# The Coulomb pseudopotential and the isotope exponent

The isotope exponent of a superconductor with one kind of ion, of mass $M$, is defined by

$$\alpha=-\frac{d\ln T_c}{d\ln M}. \tag{1}$$

A positive $\alpha$ means that heavier ions give a lower transition temperature $T_c$. To find $\alpha$, we solve the BCS gap equation for an interaction with an attractive and a repulsive part, and then follow $M$ through each factor of the solution. At each **Predict**, write down your answer before reading on.

## Premises

**P1. Band.** The electron energy $\xi$ is measured from the Fermi level. The band extends from $-E_F$ to $E_F$ and has a constant density of states $N_0$ per spin.

**P2. Pairing.** The pairs are isotropic spin singlets, treated in BCS mean-field theory with no renormalisation of $\xi$. With $E=\sqrt{\xi^2+\Delta(\xi)^2}$ and Boltzmann's constant $k_B$, the real gap function obeys

$$\Delta(\xi)=-N_0\int_{-E_F}^{E_F}d\xi'\,V(\xi,\xi')\,\frac{\Delta(\xi')}{2E'}\tanh\frac{E'}{2k_BT}. \tag{2}$$

In this convention a positive $V$ is repulsive.

**P3. Two square wells.** A Coulomb repulsion $V_c\ge 0$ acts throughout the band. A phonon-mediated attraction of strength $V_p>0$ acts when both energies lie within the Debye energy $\hbar\omega_D<E_F$ of the Fermi level. With $\lambda=N_0V_p$ and $\mu=N_0V_c$,

$$N_0V(\xi,\xi')=\begin{cases}\mu-\lambda, & |\xi|<\hbar\omega_D\ \text{and}\ |\xi'|<\hbar\omega_D,\\ \mu, & \text{elsewhere in the band.}\end{cases} \tag{3}$$

**P4. Weak coupling.** The transition temperature satisfies $k_BT_c\ll\hbar\omega_D$.

**P5. Isotope substitution.** The lattice is harmonic. Changing $M$ leaves the force constants, the electron–ion potential, $N_0$, $E_F$ and $V_c$ unchanged. The attraction $V_p$ is an average over phonon modes of the static exchange interaction $2|g|^2/\hbar\omega$, where $g$ is the electron–phonon matrix element of a mode of frequency $\omega$.

## Step 1. Reduce the gap equation to two unknowns

We define $T_c$ as the temperature at which Eq. (2) has a nonzero solution of vanishingly small amplitude. To first order in $\Delta$ we may then replace $E'$ by $|\xi'|$.

> **Predict.** How many different values can $\Delta(\xi)$ take? Can it vanish outside the attractive well?

The right side of Eq. (2) depends on $\xi$ through $V$, and Eq. (3) distinguishes two ranges of $\xi$. The gap therefore takes two values: $\Delta_1$ in the inner region $|\xi|<\hbar\omega_D$, and $\Delta_2$ in the outer region $\hbar\omega_D<|\xi|<E_F$.

The integrand is even in $\xi'$, so folding the integral onto positive energies cancels the factor 2 in the denominator. Define

$$Z_1=\int_0^{\hbar\omega_D}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT},\qquad Z_2=\int_{\hbar\omega_D}^{E_F}\frac{d\xi}{\xi}\tanh\frac{\xi}{2k_BT}. \tag{4}$$

An inner state couples to inner states with strength $\mu-\lambda$ and to outer states with strength $\mu$. An outer state couples to both with strength $\mu$. Including the minus sign of Eq. (2),

$$\Delta_1=(\lambda-\mu)Z_1\Delta_1-\mu Z_2\Delta_2, \tag{5}$$

$$\Delta_2=-\mu Z_1\Delta_1-\mu Z_2\Delta_2. \tag{6}$$

For $\mu>0$, setting $\Delta_2=0$ in Eq. (6) forces $\Delta_1=0$. A nonzero solution must extend into the outer region.

## Step 2. Eliminate the outer region

> **Predict.** What is the sign of $\Delta_2/\Delta_1$? Does the last term of Eq. (5) help or hinder pairing?

Solving Eq. (6) gives

$$\Delta_2=-\frac{\mu}{1+\mu Z_2}\,Z_1\Delta_1. \tag{7}$$

The two gaps have opposite signs. The term $-\mu Z_2\Delta_2$ in Eq. (5) thus has the sign of $\Delta_1$ and helps pairing. Insert Eq. (7) into Eq. (5):

$$\Delta_1=\left[\lambda-\mu+\frac{\mu^2Z_2}{1+\mu Z_2}\right]Z_1\Delta_1.$$

The two Coulomb terms combine over a common denominator,

$$-\mu+\frac{\mu^2Z_2}{1+\mu Z_2}=\frac{-\mu-\mu^2Z_2+\mu^2Z_2}{1+\mu Z_2}=-\frac{\mu}{1+\mu Z_2}.$$

By Eq. (7), a nonzero solution has $\Delta_1\neq0$. Dividing by $\Delta_1$ gives the condition for $T_c$:

$$Z_1\left[\lambda-\frac{\mu}{1+\mu Z_2}\right]=1. \tag{8}$$

## Step 3. Evaluate the integrals

> **Predict.** As $T\to0$, which of $Z_1$ and $Z_2$ diverges, and which tends to a constant?

Put $x=\xi/2k_BT$ and $X=\hbar\omega_D/2k_BT$. Integration by parts gives

$$Z_1=\int_0^X\frac{\tanh x}{x}\,dx=\tanh X\,\ln X-\int_0^X\frac{\ln x}{\cosh^2x}\,dx.$$

We use the known definite integral

$$\int_0^\infty\frac{\ln x}{\cosh^2x}\,dx=\ln\frac{\pi}{4}-\gamma,$$

where $\gamma$ is Euler's constant. It shows that $Z_1-\ln X$ tends to $\ln(4e^\gamma/\pi)$ as $X\to\infty$. The derivative of $Z_1-\ln X$ with respect to $X$ is $-(1-\tanh X)/X$, and integrating this from $X$ to infinity yields

$$Z_1=\ln\frac{4e^\gamma X}{\pi}+r(X),\qquad r(X)=\int_X^\infty\frac{1-\tanh x}{x}\,dx.$$

In $Z_2$ write $\tanh x=1-(1-\tanh x)$. With $Y=E_F/2k_BT$,

$$Z_2=\ln\frac{E_F}{\hbar\omega_D}-\left[r(X)-r(Y)\right].$$

Since $0<1-\tanh x<2e^{-2x}$, and $1/x\le1/X$ over the range of integration,

$$0<r(Y)<r(X)<\frac{e^{-2X}}{X}. \tag{9}$$

Premise P4 means $X\gg1$ at $T_c$, so we drop these exponentially small remainders:

$$Z_1=\ln\frac{A\hbar\omega_D}{k_BT},\qquad Z_2=L\equiv\ln\frac{E_F}{\hbar\omega_D}. \tag{10}$$

The constant is $A=2e^\gamma/\pi$ = 1.134. Thus $Z_1$ diverges logarithmically as $T\to0$, while $Z_2$ tends to $L$.

## Step 4. Solve for the transition temperature

> **Predict.** Must the attraction $\lambda$ exceed the repulsion $\mu$ for a transition to exist?

With $Z_2=L$, the repulsion enters Eq. (8) through the combination

$$\mu^*=\frac{\mu}{1+\mu\ln(E_F/\hbar\omega_D)}, \tag{11}$$

called the **Coulomb pseudopotential**. For $\mu>0$ this reads $1/\mu^*=1/\mu+L$, so $\mu^*$ is smaller than both $\mu$ and $1/L$.

If $\lambda\le\mu^*$, the bracket in Eq. (8) is negative at every $T>0$, because $Z_2<L$, and there is no transition. If $\lambda>\mu^*$, the left side of Eq. (8) tends to zero at high temperature and diverges as $T\to0$. Where it is positive, both of its factors grow on cooling, so it passes through 1 once. The criterion is therefore $\lambda>\mu^*$, which can be met even when $\lambda<\mu$.

Equation (8) now reads $Z_1=1/(\lambda-\mu^*)$. Inserting Eq. (10) and exponentiating,

$$k_BT_c=A\,\hbar\omega_D\exp\left(-\frac{1}{\lambda-\mu^*}\right). \tag{12}$$

## Step 5. Find where the mass enters

> **Predict.** Which of $\omega_D$, $\lambda$, $\mu$ and $\mu^*$ change when the ions are made heavier?

In a harmonic lattice each mode satisfies $M\omega^2=K$, where $K$ is an eigenvalue of the force-constant matrix. By P5, $K$ is independent of $M$. All frequencies therefore scale as $M^{-1/2}$, and

$$\frac{d\ln\omega_D}{d\ln M}=-\frac12. \tag{13}$$

The matrix element $g$ is the zero-point amplitude $\sqrt{\hbar/2M\omega}$ times a matrix element $D$ of the gradient of the electron–ion potential. Hence

$$\frac{2|g|^2}{\hbar\omega}=\frac{2}{\hbar\omega}\,\frac{\hbar|D|^2}{2M\omega}=\frac{|D|^2}{K}.$$

The mass cancels, so $\lambda$ is independent of $M$. So is $\mu$, by P5.

The pseudopotential does change, because $L$ contains $\omega_D$. Since $dL/d\ln\omega_D=-1$, Eq. (11) gives

$$\frac{d\mu^*}{d\ln\omega_D}=\frac{\mu^2}{(1+\mu L)^2}=(\mu^*)^2. \tag{14}$$

Heavier ions lower $\omega_D$, widen the outer region and reduce $\mu^*$.

## Step 6. Differentiate

> **Predict.** Heavier ions lower both the prefactor in Eq. (12) and $\mu^*$. Is $\alpha$ above or below $1/2$?

The logarithm of Eq. (12) is

$$\ln T_c=\text{const}+\ln\omega_D-\frac{1}{\lambda-\mu^*}.$$

The derivative of the last term, including its sign, with respect to $\mu^*$ is $-1/(\lambda-\mu^*)^2$. The chain rule and Eq. (14) then give

$$\frac{d\ln T_c}{d\ln\omega_D}=1-\frac{(\mu^*)^2}{(\lambda-\mu^*)^2}.$$

Combining this with Eqs. (1) and (13), we obtain

$$\boxed{\;\alpha=\frac12\left[1-\left(\frac{\mu^*}{\lambda-\mu^*}\right)^2\right]\;} \tag{15}$$

The result holds under P1–P5 with $\lambda>\mu^*$. By Eq. (12), premise P4 requires $\exp[1/(\lambda-\mu^*)]\gg1$.

Three consequences follow.

- Without repulsion, $\alpha=1/2$. Any $\mu>0$ reduces $\alpha$, because the fall of $\mu^*$ with increasing mass opposes the fall of the prefactor.
- The exponent vanishes at $\lambda=2\mu^*$ and is negative for $\mu^*<\lambda<2\mu^*$. A vanishing isotope effect is thus compatible with pairing by phonons.
- Equation (7) at $T_c$ gives $\Delta_2/\Delta_1=-\mu^*/(\lambda-\mu^*)$. Therefore $\alpha=\tfrac12[1-(\Delta_2/\Delta_1)^2]$: the fractional reduction of $\alpha$ is the squared ratio of the outer gap to the inner gap.

## Numerical illustration: a model of aluminium

Set $\hbar\omega_D=k_B\Theta_D$, with the Debye temperature of aluminium, $\Theta_D$ = 428 K (compiled value, listed by Wikipedia). The other parameters are assumed: $E_F$ = 10 eV, $T_c$ = 1.2 K, and $\mu^*$ = 0.10 or 0.13. The results below belong to this model.

The Debye energy is 36.9 meV, so $L$ = 5.60. Both values of $\mu^*$ lie below the limit $1/L$ = 0.178. At $T_c$ we have $X$ = 178, and the bound in Eq. (9) is 7.1 × 10⁻¹⁵⁸, so P4 is satisfied.

Equation (10) gives $Z_1$ = 6.00, which fixes $\lambda-\mu^*=1/Z_1$ = 0.167. Equations (11) and (15) then take the forms

$$\mu=\frac{\mu^*}{1-\mu^*L},\qquad \alpha=\frac12\left[1-(\mu^*Z_1)^2\right].$$

> **Predict.** At the same $T_c$, which value of $\mu^*$ needs the larger $\lambda$, and which gives the smaller $\alpha$?

The larger $\mu^*$ does both, since $\lambda-\mu^*$ is the same in the two cases.

| Quantity | $\mu^*$ = 0.10 | $\mu^*$ = 0.13 |
|---|---|---|
| Attraction $\lambda$ | 0.267 | 0.297 |
| Bare repulsion $\mu$ | 0.227 | 0.479 |
| Gap ratio $\Delta_2/\Delta_1$ | −0.600 | −0.780 |
| Isotope exponent $\alpha$ | 0.320 | 0.196 |
| Shift of $T_c$ for heavier ions (mK) | −3.81 | −2.34 |

For the last row, $M$ is multiplied by 1.01 at fixed $\lambda$, $\mu$ and $E_F$, and Eqs. (11) and (12) are evaluated with the new $\omega_D$. An exponent of $1/2$ would give a shift of −5.96 mK.

In the second case $\mu>\lambda$, so the interaction of Eq. (3) is repulsive throughout the band, and the model still has a transition. Across the assumed range of $\mu^*$, the Coulomb pseudopotential lowers the model's isotope exponent from $1/2$ to between 0.20 and 0.32.

Both curves of $\alpha$ against $\mu^*$ leave $1/2$ with zero slope, then fall ever more steeply and change sign at $\mu^*=\lambda/2$. They show Eq. (15) with the attraction held at the two values in the table, $\lambda$ = 0.267 and 0.297, so $T_c$ varies along each curve. The tabulated cases, with $T_c$ = 1.2 K, lie where the lower curve meets the line $\mu^*$ = 0.10 and the upper curve meets the line $\mu^*$ = 0.13.

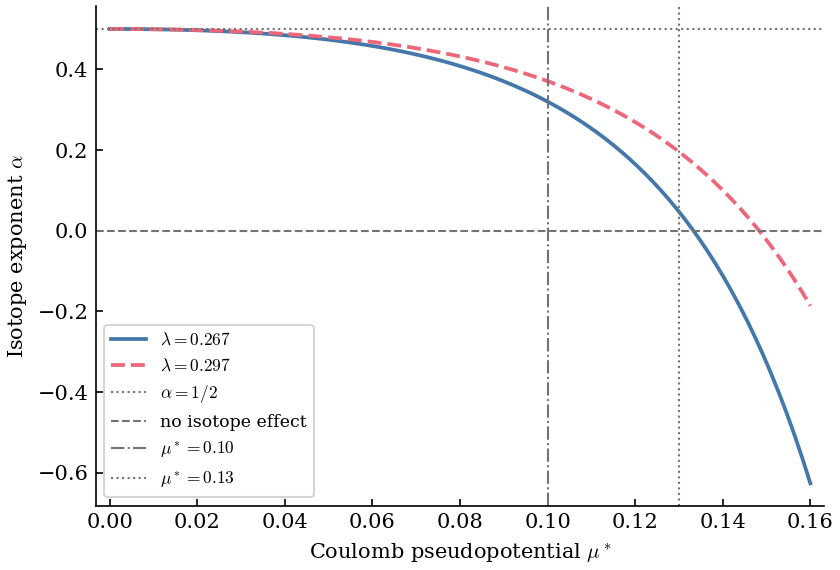

